# Inferring the reset-ramp length and row overhead from frame rates

A machine-vision sensor has $R$ = 1080 rows and digitises each pixel signal to $N$ = 12 bits. Its counter normally runs at 400 MHz. Two quantities are unknown: the bit length $n$ of the reset ramp, a whole number, and the time $t_0$ that each row spends outside the two ramps.

The data below were made for this exercise. At each counter clock $f$, the sensor runs as fast as its readout permits, and the frame rate $F$ is recorded to two decimals.

| Reading | $f$ (MHz) | $F$ (s⁻¹) |
|---|---|---|
| 1 | 100 | 20.52 |
| 2 | 160 | 32.11 |
| 3 | 250 | 48.68 |
| 4 | 400 | 74.06 |

The errors in $F$ are independent, have zero mean and share the standard deviation $\sigma_F$ = 0.02 s⁻¹, rounding included. The clock frequencies are taken as exact except in Step 8.

**Your task:** find $n$ and $t_0$, with their uncertainties.

## Step 1: Build the row time

All columns convert the same row simultaneously, and rows follow one another without overlap. The counter advances once per clock period. Each ramp runs for its full length, $2^N$ periods for the signal and $2^n$ for the reset level. The overhead $t_0$ does not depend on $f$. Exposure overlaps with readout and adds no time.

**Predict:** what is the shortest possible frame time?

One row takes

$$T=\frac{2^N+2^n}{f}+t_0 .$$

A frame contains $R$ such intervals and possibly an idle time $b\ge 0$, so its duration is $RT+b$. Hence

$$F\le \frac{1}{R\left[(2^N+2^n)/f+t_0\right]} .$$

Equality holds for $b=0$, which is the condition under which the readings were taken.

## Step 2: Choose a sweep that separates the unknowns

**Predict:** could you find both unknowns by changing $N$ at one fixed clock?

Write the row time as

$$T=\frac{2^N}{f}+\left(\frac{2^n}{f}+t_0\right).$$

At fixed $f$, the unknowns enter through the bracket alone. Replacing $n$ by $n'$ and $t_0$ by $t_0+(2^n-2^{n'})/f$ leaves every row time unchanged. A sweep of $N$ therefore cannot separate them.

A sweep of $f$ can. Define

$$x=\frac1f,\qquad y=\frac{1}{RF},\qquad S=2^N+2^n .$$

The model becomes a straight line,

$$y=Sx+t_0 .$$

Its slope is a number of clock periods, and its intercept is the overhead.

## Step 3: Carry the errors to the row times

**Predict:** if every $F$ has the same uncertainty, does every $y$ have the same uncertainty too?

Differentiating $y=1/(RF)$ gives, to first order,

$$\delta y=-\frac{\delta F}{RF^2},\qquad \sigma_i=\frac{\sigma_F}{RF_i^2}.$$

The uncertainty falls as the frame rate rises:

| Reading | $x$ (ns) | $y$ (µs) | $\sigma_i$ (ns) |
|---|---|---|---|
| 1 | 10.00 | 45.123 | 44.0 |
| 2 | 6.25 | 28.836 | 18.0 |
| 3 | 4.00 | 19.021 | 7.81 |
| 4 | 2.50 | 12.502 | 3.38 |

Give each point the weight $w_i=1/\sigma_i^2$, which is proportional to $F_i^4$. Reading 4 then carries a fraction 0.81 of the total weight. The weights are computed from the data once and held fixed in the error analysis.

## Step 4: Fit the line

Minimise the weighted misfit

$$\chi^2=\sum_i w_i(y_i-Sx_i-t_0)^2 .$$

Let $W=\sum_i w_i$, $\bar x=\sum_i w_ix_i/W$ and $\bar y=\sum_i w_iy_i/W$. Setting the derivative with respect to $t_0$ to zero gives

$$t_0=\bar y-S\bar x .$$

**Predict:** after you insert this $t_0$, what kind of function of $S$ remains?

It is the quadratic

$$\chi^2(S)=\sum_i w_i\left[(y_i-\bar y)-S(x_i-\bar x)\right]^2 .$$

With $D=\sum_i w_i(x_i-\bar x)^2$, its minimum lies at

$$\hat S=\frac1D\sum_i w_i(x_i-\bar x)y_i ,$$

where $\bar y$ has dropped out because $\sum_i w_i(x_i-\bar x)=0$. Since the coefficient of $S^2$ is $D$,

$$\chi^2(S)=\chi^2_{\min}+D(S-\hat S)^2 .$$

The data give $\hat S$ = 4350.9 clock periods and an intercept $\hat t_0$ = 1.624 µs.

## Step 5: Find the uncertainties of the fit

**Predict:** the slope is a weighted sum of the $y_i$. How do their independent errors combine?

The coefficient of $y_i$ in $\hat S$ is $w_i(x_i-\bar x)/D$, and the variance of $y_i$ is $1/w_i$. Therefore

$$\sigma_S^2=\sum_i\frac{w_i^2(x_i-\bar x)^2}{D^2}\frac1{w_i}=\frac1D .$$

In the same way, $\bar y$ has variance $1/W$. The covariance of $\bar y$ and $\hat S$ is

$$\sum_i\frac{w_i}{W}\,\frac{w_i(x_i-\bar x)}{D}\,\frac1{w_i}=0 .$$

The intercept $\hat t_0=\bar y-\hat S\bar x$ thus has

$$\sigma_{t,\mathrm{free}}^2=\frac1W+\frac{\bar x^2}{D}.$$

Numerically, $\sigma_S$ = 3.25 clock periods and $\sigma_{t,\mathrm{free}}$ = 9.82 ns.

As a check on the line, the minimum misfit is $\chi^2_{\min}$ = 2.05. For four readings, two fitted parameters and the stated errors, its expected value is $4-2=2$. The misfit lies within 1 of that value.

## Step 6: Use the fact that $n$ is whole

Subtracting the signal ramp gives the reset count:

$$\widehat{2^n}=\hat S-2^N .$$

Its value is 254.9 with standard deviation 3.25, because $2^N$ is known. Taking the logarithm, and differentiating it for the error,

$$\hat n=\log_2(\hat S-2^N),\qquad \sigma_n=\frac{\sigma_S}{(\hat S-2^N)\ln2},$$

gives $\hat n$ = 7.994 with $\sigma_n$ = 0.018.

**Predict:** which whole number do you choose, and how would you show that its neighbours fit worse?

The quadratic from Step 4 supplies the comparison. For each candidate, insert $S=2^N+2^n$ and let $t_0$ adjust to its best value:

| $n$ | Best $t_0$ (µs) | Rise $\chi^2-\chi^2_{\min}$ |
|---|---|---|
| 7 | 1.989 | 1520 |
| 8 | 1.621 | 0.12 |
| 9 | 0.886 | 6260 |

The inferred count lies between $2^7$ and $2^9$, so candidates below 7 or above 9 are farther from it and give still larger rises. The least-squares choice among whole numbers is **$n=8$**.

The line for $n=8$ runs close to all four readings, while those for $n=7$ and $n=9$ clearly miss the reading at the longest clock period. Plotted against $x$ is the row time without its signal ramp, $y-2^Nx$, for $N$ = 12 bits; each candidate line has slope $2^n$ and meets the vertical axis at its best $t_0$.

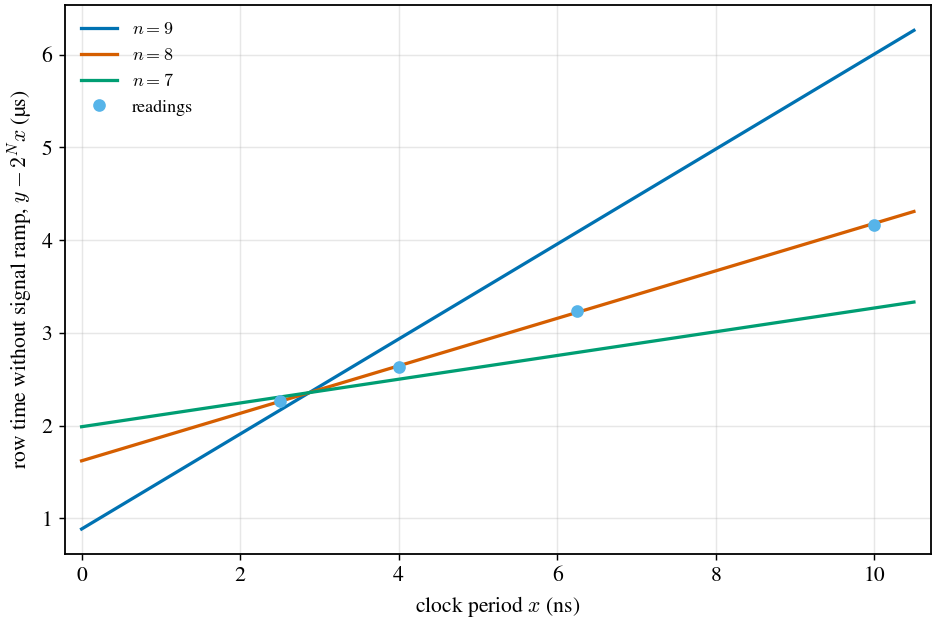

## Step 7: Sharpen the overhead

**Predict:** now that the slope is fixed, which part of the variance of $t_0$ disappears?

With $S=2^N+2^8$ known, the estimate is

$$t_0=\bar y-(2^N+2^8)\bar x .$$

The mean $\bar y$ is its one uncertain term, so

$$\sigma_t=\frac1{\sqrt W}.$$

The slope contribution $\bar x^2/D$ has gone. The result is

**$t_0$ = 1.621 µs, with standard deviation 0.003 µs.**

This standard deviation applies with $n=8$ held fixed. It is smaller than that of the free fit by a factor of 3.2.

At 400 MHz and 12 bits, the inferred parameters give a row time of 12.50 µs and a ceiling of 74.07 frames per second. The overhead takes a fraction 0.13 of the row time.

## Step 8: Test the assumption about the clock

Suppose that the actual frequency is $(1+\varepsilon)f$ at every setting, while the table still lists $f$. This error is common to all readings and does not average out.

**Predict:** which is more vulnerable, the intercept of the free fit or the one with $n$ fixed?

In terms of the listed $x=1/f$, the true line is

$$y=\frac{S}{1+\varepsilon}x+t_0 .$$

The free fit absorbs the error in its slope, and its intercept has no shift. Define $\eta=\varepsilon/(1+\varepsilon)$. The inferred reset count shifts by $-S\eta$. With $n$ fixed, the slope cannot adjust, and the overhead shifts by

$$\Delta t_0=-S\bar x\,\eta .$$

For an assumed $\varepsilon$ = 0.001, the count shifts by −4.35 periods, which leaves $n=8$ as the nearest choice. The overhead from the fixed-slope fit shifts by −12.5 ns, more than its statistical standard deviation.

When is fixing $n$ still beneficial? Compare mean-square errors, each being the variance plus the squared shift:

$$\frac1W+(S\bar x\eta)^2<\frac1W+\frac{\bar x^2}{D}
\quad\Longleftrightarrow\quad |\eta|<\frac{\sigma_S}{S}.$$

The threshold is 7.5 × 10⁻⁴. Below it, the fixed-slope estimate of $t_0$ has the smaller mean-square error; above it, the free intercept does. The assumed clock error lies above the threshold. The sharper result of Step 7 therefore rests on the premise that the listed frequencies are exact.

## Try one prediction yourself

Keep the clock at 400 MHz, the reset ramp at $n=8$ and the overhead unchanged, but shorten the signal ramp to 10 bits. Take the clock as exact. Find the new frame-rate ceiling and its uncertainty before reading on.

**Answer.** The new row time is

$$T'=\frac{2^{10}+2^8}{f}+t_0 ,$$

which equals 4.821 µs. The ceiling is $F'=1/(RT')$, or 192.1 frames per second. Differentiating with respect to $t_0$ gives

$$\sigma_{F'}=R F'^2\sigma_t ,$$

or 0.12 s⁻¹.